# Library pitch for linear interpolation of an interference signal

## Statement

A film of thickness $d$ and refractive index $n$ gives, at normal incidence and vacuum wavelength $\lambda$, the fringe signal

$$S(d)=B+A\cos(\kappa d+\varphi),\qquad \kappa=\frac{4\pi n}{\lambda}.$$

Here $A>0$ is the amplitude, that is, half the difference between the largest and the smallest signal. A library stores $S$ at equally spaced thicknesses with pitch $h$. Between neighbouring nodes the signal is replaced by the straight line $P(d)$ through the two stored values. The interpolation error is $E(d)=S(d)-P(d)$, and $e>0$ is the tolerance for $|E|$, in the same unit as $A$.

**(a) Sufficient pitch.** The error obeys $|E(d)|\le A\kappa^2h^2/8$ throughout the library. Hence $|E|\le e$ if

$$h\le h_0=\frac{\lambda}{4\pi n}\sqrt{\frac{8e}{A}} .$$

**(b) Sharp pitch.** Let $\kappa h\le\pi$. The largest $|E|$ within a cell, taken over all phases $\varphi$, is

$$E_{\max}(h)=A\left[1-\cos\frac{\kappa h}{2}\right].$$

For $0<e\le A$, a pitch in this range therefore keeps $|E|\le e$ for every phase if and only if

$$h\le h_1=\frac{2}{\kappa}\arccos\left(1-\frac{e}{A}\right).$$

Moreover $h_0<h_1$, so for $e\le A$ the pitch $h_0$ keeps the error strictly below $e$. The ratio $h_1/h_0$ tends to 1 as $e/A\to0$.

**(c) Inexact nodes.** If each stored value deviates from $S$ by at most $\eta<e$, the total error is at most $e$ when

$$h\le\frac{\lambda}{4\pi n}\sqrt{\frac{8(e-\eta)}{A}} .$$

**(d) Thickness error.** Let $|E|\le e$, and let a noise-free reading $S(d)$ be inverted through the library to a thickness $d'$ with $P(d')=S(d)$. If $d$ and $d'$ lie in one interval of the library on which $|\sin(\kappa d+\varphi)|\ge s>0$, then

$$|d'-d|\le\frac{e}{A\kappa s}=\frac{\lambda e}{4\pi nAs}.$$

## Premises

1. The film is uniform, with parallel faces. Its index $n$ is real, positive and independent of $d$.
2. The light is monochromatic, coherent and normally incident.
3. The signal is the intensity of two superposed waves, one reflected at the top face and one reflected once at the bottom face. Their amplitudes do not depend on $d$.
4. The quantities $A$, $B$, $\varphi$, $n$ and $\lambda$ are the same for all nodes. The stored values are exact except in part (c).

## Proof

### The fringe signal

The second wave crosses the film twice and so gains the optical path $2nd$. The corresponding phase is

$$\frac{2\pi}{\lambda}\,2nd=\frac{4\pi nd}{\lambda}=\kappa d .$$

Let $\rho_1,\rho_2>0$ be the moduli of the two amplitudes, in units in which the intensity is the squared modulus. Let $\varphi$ collect the phase difference that does not depend on thickness. Then

$$\left|\rho_1+\rho_2e^{i(\kappa d+\varphi)}\right|^2
=\rho_1^2+\rho_2^2+2\rho_1\rho_2\cos(\kappa d+\varphi).$$

This is the stated signal with $B=\rho_1^2+\rho_2^2$ and $A=2\rho_1\rho_2$. The opposite sign convention for the phase replaces $\kappa d+\varphi$ by its negative and leaves the cosine unchanged. One fringe period corresponds to $\kappa\,\Delta d=2\pi$, hence to $\Delta d=\lambda/(2n)$.

### Part (a): the error bound

Take one cell $[a,b]$ with $b-a=h$. At the nodes $E(a)=E(b)=0$. Fix a point $x$ with $a<x<b$ and define

$$g(t)=E(t)-E(x)\frac{(t-a)(t-b)}{(x-a)(x-b)} .$$

The function $g$ vanishes at $a$, $x$ and $b$. By Rolle's theorem, which applies because $g$ is smooth on the cell, $g'$ has a zero in $(a,x)$ and another in $(x,b)$. A second application gives a point $\xi$ between these zeros with $g''(\xi)=0$.

Since $P$ is linear on the cell, $E''=S''$. The second derivative of $(t-a)(t-b)$ is 2. Therefore

$$0=S''(\xi)-\frac{2E(x)}{(x-a)(x-b)},
\qquad
E(x)=\frac{S''(\xi)}{2}(x-a)(x-b).$$

Differentiating the signal twice gives

$$S''(d)=-A\kappa^2\cos(\kappa d+\varphi),\qquad |S''(d)|\le A\kappa^2 .$$

With $m=(a+b)/2$ the remaining product is

$$(x-a)(b-x)=\frac{h^2}{4}-(x-m)^2\le\frac{h^2}{4}.$$

Together these two bounds yield

$$|E(x)|\le\frac12\,A\kappa^2\,\frac{h^2}{4}=\frac{A\kappa^2h^2}{8}.$$

The right-hand side is at most $e$ exactly when $h^2\le8e/(A\kappa^2)$. Taking the positive root and inserting $\kappa=4\pi n/\lambda$ gives $h_0$. The offset $B$ has dropped out because a straight line reproduces a constant.

### Part (b): the largest error in a cell

Let $c$ be the midpoint of a cell and write

$$\psi=\kappa c+\varphi,\qquad \theta=\kappa(d-c),\qquad \alpha=\frac{\kappa h}{2}.$$

Within the cell $|\theta|\le\alpha$, and the premise $\kappa h\le\pi$ means $0<\alpha\le\pi/2$. The end values of the cosine are

$$\cos(\psi\pm\alpha)=\cos\psi\cos\alpha\mp\sin\psi\sin\alpha .$$

The straight line through them is

$$\cos\psi\cos\alpha-\frac{\theta}{\alpha}\sin\psi\sin\alpha .$$

Subtracting it from $\cos(\psi+\theta)=\cos\psi\cos\theta-\sin\psi\sin\theta$ gives

$$\frac{E}{A}=U\cos\psi-V\sin\psi,$$

$$U=\cos\theta-\cos\alpha,\qquad V=\sin\theta-k\theta,\qquad k=\frac{\sin\alpha}{\alpha}.$$

By the Cauchy–Schwarz inequality $|E|/A\le\sqrt{U^2+V^2}$, since $\cos^2\psi+\sin^2\psi=1$. It remains to show that this root does not exceed $1-\cos\alpha$. Expanding the squares gives

$$(1-\cos\alpha)^2-U^2-V^2
=2k\theta\sin\theta-k^2\theta^2-2\cos\alpha\,(1-\cos\theta).\tag{1}$$

Three inequalities bound the right-hand side from below.

- **First inequality.** From $1-\cos\theta=2\sin^2(\theta/2)$ and $|\sin(\theta/2)|\le|\theta/2|$ it follows that $1-\cos\theta\le\theta^2/2$. The factor $\cos\alpha$ is nonnegative, so the last term of (1) is at least $-\theta^2\cos\alpha$.

- **Second inequality.** For $0<t<\pi/2$,

$$\frac{d}{dt}\frac{\sin t}{t}=\frac{\cos t\,(t-\tan t)}{t^2}\le0,$$

because $\tan t\ge t$. Thus $\sin t/t$ does not increase up to $t=\pi/2$. As it is even in $t$, $\theta\sin\theta\ge k\theta^2$ for $|\theta|\le\alpha$.

- **Third inequality.** Let $p(\alpha)=\sin\alpha\tan\alpha-\alpha^2$ for $0\le\alpha<\pi/2$. Then $p(0)=0$ and

$$p'(\alpha)=\sin\alpha\,(1+\sec^2\alpha)-2\alpha
\ge2\sin\alpha\sec\alpha-2\alpha=2(\tan\alpha-\alpha)\ge0 .$$

The first estimate uses $(1-\sec\alpha)^2\ge0$. Hence $p\ge0$, and multiplication by $\cos\alpha/\alpha^2$ gives $k^2\ge\cos\alpha$ for $0<\alpha<\pi/2$. At $\alpha=\pi/2$ this inequality also holds, because its right-hand side is zero.

Inserting the three inequalities in (1) gives

$$(1-\cos\alpha)^2-U^2-V^2\ge\theta^2\left(2k^2-k^2-\cos\alpha\right)
=\theta^2(k^2-\cos\alpha)\ge0 .$$

So $|E|\le A(1-\cos\alpha)$. The bound is attained at the cell midpoint, $\theta=0$, when $\psi$ is a multiple of $\pi$. This places the midpoint at a fringe extremum and proves the formula for $E_{\max}$.

On $0<\alpha\le\pi/2$ the function $1-\cos\alpha$ increases. The condition $E_{\max}\le e$ is therefore equivalent to $\alpha\le\alpha_1$, where

$$\alpha_1=\arccos\left(1-\frac{e}{A}\right).$$

For $0<e\le A$ this angle lies in $(0,\pi/2]$. Since $h=2\alpha/\kappa$, the sharp pitch $h_1$ follows.

To compare the two pitches, use $e/A=1-\cos\alpha_1=2\sin^2(\alpha_1/2)$. Then

$$\kappa h_0=\sqrt{\frac{8e}{A}}=4\sin\frac{\alpha_1}{2},
\qquad \kappa h_1=2\alpha_1,$$

$$\frac{h_1}{h_0}=\frac{\alpha_1/2}{\sin(\alpha_1/2)}>1 .\tag{2}$$

As $e/A\to0$, $\alpha_1\to0$ and the ratio tends to 1. Thus the constant 8 in $h_0$ cannot be replaced by a larger constant that serves for all small $e/A$ and all phases. The ratio in (2) increases with $\alpha_1$, so for $0<e\le A$ it is at most its value at $\alpha_1=\pi/2$, namely $\pi/(2\sqrt2)$.

The scaled pitch $\kappa h$ is varied in the figure, which shows the error bound of part (a) and the sharp maximum $E_{\max}$ of part (b), both divided by $A$, so that no other parameter enters. The curves merge at small $\kappa h$ and separate towards $\kappa h=\pi$, where the bound reaches 1.23 and the sharp maximum 1. At the height $e/A$ the bound gives $\kappa h_0$ and the sharp maximum gives the larger value $\kappa h_1$.

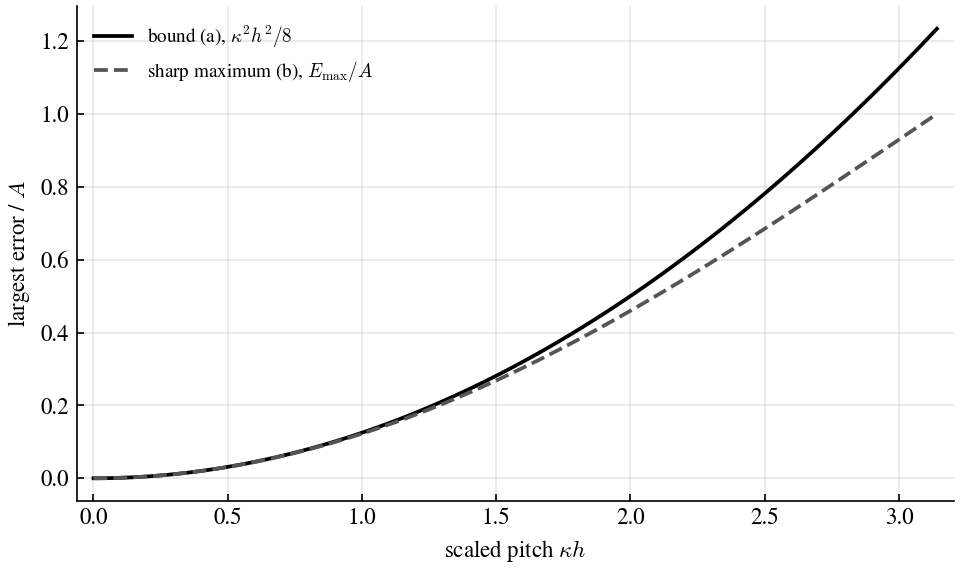

### Part (c): inexact stored values

Let the stored value at node $j$ be $S(d_j)+\eta_j$ with $|\eta_j|\le\eta$. At a point of the cell between nodes $j$ and $j+1$, linear interpolation gives these deviations the weights $1-w$ and $w$, with $0\le w\le1$. Their contribution is bounded by

$$|(1-w)\eta_j+w\eta_{j+1}|\le(1-w)\eta+w\eta=\eta .$$

The triangle inequality and part (a) bound the total error by $\eta+A\kappa^2h^2/8$. Requiring this sum not to exceed $e$ and solving for $h$ gives the pitch in (c).

### Part (d): from signal error to thickness error

From $P(d')=S(d)$ it follows that

$$S(d')-S(d)=S(d')-P(d')=E(d'),$$

so $|S(d')-S(d)|\le e$. By the mean value theorem there is a point $\zeta$ between $d$ and $d'$ with

$$|S(d')-S(d)|=|S'(\zeta)|\,|d'-d|
=A\kappa\,|\sin(\kappa\zeta+\varphi)|\,|d'-d|\ge A\kappa s\,|d'-d| .$$

If $d=d'$, the claim is immediate. Otherwise, dividing by $A\kappa s$ proves (d). $\blacksquare$

## Number of cells

Let the library cover the thickness range $L=d_{\max}-d_{\min}$ with $N$ equal cells. Its pitch is $L/N$, and the condition $L/N\le h_0$ requires

$$N\ge\frac{L}{h_0}=\frac{4\pi nL}{\lambda}\sqrt{\frac{A}{8e}} .$$

The smallest suitable $N$ is this value rounded up to an integer, and the library has $N+1$ nodes. Before rounding, a fourfold smaller tolerance doubles the number of cells.

## Numerical illustration: silicon nitride on silicon

Consider a model silicon nitride film on silicon at $\lambda=$ 633 nm. The film index is assumed to be 2.0, and the fringe amplitude in reflectance is assumed to be 0.2. The substrate enters through this amplitude and the phase $\varphi$, which the pitch rule leaves free. The library is to cover thicknesses from 100 nm to 200 nm with a reflectance tolerance of 0.0002.

**Pitch.** The phase per thickness is $\kappa=$ 0.0397 nm⁻¹, and the fringe period is 158 nm. The factor $\sqrt{8e/A}$ equals 0.0894. Part (a) then gives

$h_0=$ 2.25 nm.

The sharp pitch $h_1$ exceeds $h_0$ by the relative amount 8.3 × 10⁻⁵.

**Library.** The quotient $L/h_0$ is 44.4, which rounds up to $N=$ 45 cells, or 46 nodes. The resulting pitch is 2.22 nm. By part (b), the largest interpolation error over all phases is 1.95 × 10⁻⁴ in reflectance, which is below the tolerance.

**Thickness.** On a fringe flank where $|\sin(\kappa d+\varphi)|\ge$ 0.5, part (d) bounds the thickness error caused by interpolation by 0.0504 nm. These values belong to the model with the assumed index and amplitude.